# Logarithmic recombination law for a diffusing ionisation column

**Result.** A straight ionisation column holds electrons and holes with equal Gaussian profiles proportional to $e^{-r^2/b^2}$, equal diffusivities $D_c$ and recombination coefficient $k$. If its profile keeps the Gaussian shape and the width set by free diffusion, the number $N(t)$ of pairs per unit length obeys

$$\frac{1}{N(t)}=\frac{1}{N_0}+\frac{k}{8\pi D_c}\,\ln\!\left(1+\frac{4D_ct}{b^2}\right).$$

At fixed $t>0$ this law has the ceiling

$$N_{\max}(t)=\frac{8\pi D_c}{k\,\ln(1+4D_ct/b^2)},$$

which does not contain $N_0$ and is approached as $N_0\to\infty$.

**Conventions and premises.** The distance from the track axis is $r$, and $n(r,t)$ is the number of electrons per volume, equal to that of holes. The rate of pair loss per volume is $kn^2$. The column is uniform along its axis and unbounded sideways. There is no applied field, no trapping and no generation after $t=0$. Two abbreviations are used:

$$L(t)=\ln\!\left(1+\frac{4D_ct}{b^2}\right),\qquad g_0=\frac{kN_0}{8\pi D_c}.$$

Both are pure numbers, and the law reads $N=N_0/(1+g_0L)$.

## Problem 1. The profile without recombination

Show that the two carrier densities can stay equal, and that for $k=0$ the column is

$$n(r,t)=\frac{N_0}{\pi s}\,e^{-r^2/s},\qquad s(t)=b^2+4D_ct.$$

**Solution.** Equal densities carry no net charge, so they produce no mean electric field. Without a field, both carriers obey the same equation,

$$\frac{\partial n}{\partial t}=D_c\left(\frac{\partial^2 n}{\partial r^2}+\frac1r\frac{\partial n}{\partial r}\right)-kn^2 ,$$

and equal initial profiles therefore remain equal.

For $k=0$, insert the stated Gaussian. Its time derivative is

$$\frac{\partial n}{\partial t}=\dot s\left(\frac{r^2}{s^2}-\frac1s\right)n ,$$

and its radial Laplacian is

$$\frac{\partial^2 n}{\partial r^2}+\frac1r\frac{\partial n}{\partial r}=4\left(\frac{r^2}{s^2}-\frac1s\right)n .$$

The two sides agree when $\dot s=4D_c$. With $s(0)=b^2$ this gives $s=b^2+4D_ct$. The prefactor is right because $\int_0^\infty 2\pi r\,e^{-r^2/s}\,dr=\pi s$.

## Problem 2. The loss rate per unit length

With recombination switched on, take the profile as $n=\dfrac{N(t)}{\pi s}e^{-r^2/s}$, with $s=b^2+4D_ct$ as before. Show that

$$\frac{dN}{dt}=-\frac{kN^2}{2\pi(b^2+4D_ct)} .$$

**Solution.** Integrate the equation of Problem 1 over the cross-section. The diffusion term gives the flux through a distant circle, which vanishes for a Gaussian. What remains is

$$\frac{dN}{dt}=-k\int_0^\infty n^2\,2\pi r\,dr .$$

For the assumed profile, the substitution $u=r^2$ yields

$$\int_0^\infty n^2\,2\pi r\,dr=\frac{N^2}{\pi s^2}\int_0^\infty e^{-2u/s}\,du=\frac{N^2}{2\pi s},$$

which is the stated rate.

## Problem 3. The logarithmic law and its ceiling

Integrate the rate equation. Find how strongly $N(t)$ responds to a small relative change of $N_0$.

**Solution.** The law stated at the top follows, and the response is

$$\frac{d\ln N}{d\ln N_0}=\frac{1}{1+g_0L}.$$

To prove the law, divide the rate equation by $-N^2$:

$$\frac{d}{dt}\frac1N=\frac{k}{2\pi(b^2+4D_ct)} .$$

The right side depends on time alone. Integration from $0$ to $t$ gives

$$\frac1N-\frac1{N_0}=\frac{k}{2\pi}\cdot\frac{1}{4D_c}\ln\frac{b^2+4D_ct}{b^2}=\frac{k}{8\pi D_c}L(t).$$

For $N_0\to\infty$ at fixed $t>0$ the term $1/N_0$ vanishes, which leaves $N_{\max}=8\pi D_c/(kL)$.

For the response, write $\ln N=\ln N_0-\ln(1+g_0L)$. Since $g_0$ is proportional to $N_0$, the derivative is $1-g_0L/(1+g_0L)$, which equals the stated fraction. The survivors are thus nearly independent of $N_0$ when $g_0L\gg1$.

## Problem 4. What the prescribed width leaves out

Recombination is fastest on the axis, where $n$ is largest, so it flattens the column.

(a) Keep the Gaussian shape, but let its width follow from the second moment of the full equation. Show that the survivors $N_*$ then satisfy

$$\frac{N_0}{1+g_0L}\;\le\;N_*\;\le\;\frac{N_0}{1+g_0L/(1+g_0/2)} .$$

(b) Use the case $D_c=0$ to show that the ceiling belongs to the prescribed profile and not to the full equation.

**Solution (a).** Let $s_*$ be the mean of $r^2$ over the Gaussian, which is also its width parameter. Multiply the full equation by $r^2$ and integrate over the cross-section. Two integrations by parts turn the diffusion term into $4D_cN_*$. The loss term needs

$$\int_0^\infty r^2n^2\,2\pi r\,dr=\frac{N_*^2}{4\pi}.$$

Hence

$$\frac{d(N_*s_*)}{dt}=4D_cN_*-\frac{kN_*^2}{4\pi}.$$

Subtracting $s_*\,dN_*/dt=-kN_*^2/(2\pi)$ and dividing by $N_*$ gives

$$\frac{ds_*}{dt}=4D_c+\frac{kN_*}{4\pi}=4D_c\left(1+\frac{kN_*}{16\pi D_c}\right).$$

Because $N_*\le N_0$, the bracket lies between $1$ and $1+g_0/2$. Therefore

$$b^2+4D_ct\;\le\;s_*\;\le\;\left(1+\frac{g_0}{2}\right)(b^2+4D_ct).$$

The survivors follow from $1/N_*=1/N_0+(k/2\pi)\int_0^t dt'/s_*(t')$. Inserting the two bounds on $s_*$ gives the two bounds on $N_*$.

Within this Gaussian family, the logarithmic law is close to the corrected one when $g_0\ll1$. Near-independence of $N_0$ then requires a late time, with $L\gg1/g_0$.

**Solution (b).** For $D_c=0$ each point obeys $\partial n/\partial t=-kn^2$, so $n=n_0/(1+ktn_0)$ with $n_0=\dfrac{N_0}{\pi b^2}e^{-r^2/b^2}$. Integration over the cross-section gives

$$N=\frac{\pi b^2}{kt}\ln\!\left(1+\frac{kN_0t}{\pi b^2}\right),$$

which grows without bound as $N_0\to\infty$. The prescribed profile gives instead, in the limit $D_c\to0$,

$$N=\frac{N_0}{1+kN_0t/(2\pi b^2)},$$

which has the ceiling $2\pi b^2/(kt)$. The ceiling is therefore a consequence of the prescribed profile.

## Problem 5. An argon-ion track in an Al₂O₃ passivation layer

An argon ion crosses a model Al₂O₃ passivation layer of thickness 200 nm at normal incidence. The track is uniform through the layer, and both faces reflect carriers. The model parameters are all assumed:

- initial line density $N_0$ = 1 pair per nm
- initial radius parameter $b$ = 5 nm
- diffusivity of each carrier $D_c$ = 0.01 cm²/s
- recombination coefficient $k$ = 4 × 10⁻⁹ cm³/s

Find the surviving pairs at 1 ns and at 1000 ns. By what factor do they rise if $N_0$ is doubled?

**Solution.** Reflecting faces and a uniform track leave no gradient along the axis, so the preceding results apply at every depth. The parameters give $g_0$ = 0.159. The number of pairs in the layer is $N$ times the thickness, initially 200.

Doubling $N_0$ doubles $g_0$, so the survivors rise by the factor

$$\frac{N(2N_0)}{N(N_0)}=\frac{2(1+g_0L)}{1+2g_0L}.$$

| Quantity | 1 ns | 1000 ns |
|---|---|---|
| Column radius $\sqrt{b^2+4D_ct}$ (nm) | 63.4 | 2000 |
| $L$ | 5.08 | 12.0 |
| $g_0L$ | 0.809 | 1.91 |
| Surviving fraction $N/N_0$ | 0.553 | 0.344 |
| Surviving pairs in the layer | 111 | 68.8 |
| Ceiling $N_{\max}$ times thickness (pairs) | 247 | 105 |
| Factor on doubling $N_0$ | 1.38 | 1.21 |

The factor on doubling is smaller at the later time: the memory of the initial density fades as $L$ grows. It has not vanished, since $g_0L$ is still 1.91 at 1000 ns.

The limit $N_0\to\infty$ at fixed $t$, taken in Problem 3, is illustrated by the surviving line density $N$ of the logarithmic law, plotted against $N_0$ at 1 ns and 1000 ns. The other parameters are held at $b$ = 5 nm, $D_c$ = 0.01 cm²/s and $k$ = 4 × 10⁻⁹ cm³/s. Each curve flattens towards its own ceiling $N_{\max}(t)$, and the later curve does so at a smaller $N_0$ and a lower level.

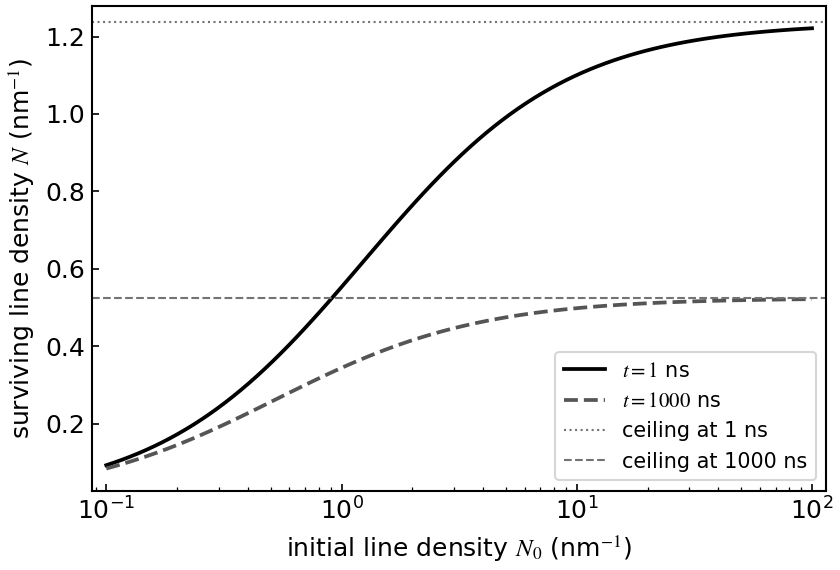

The width correction of Problem 4 can be bounded with the same parameters. At the start, the width parameter $s_*$ grows faster than $4D_c$ by the fraction $g_0/2$ = 0.0796. At 1000 ns the corrected surviving fraction lies between 0.344 and 0.361. These numbers belong to the model layer defined by the assumed parameters.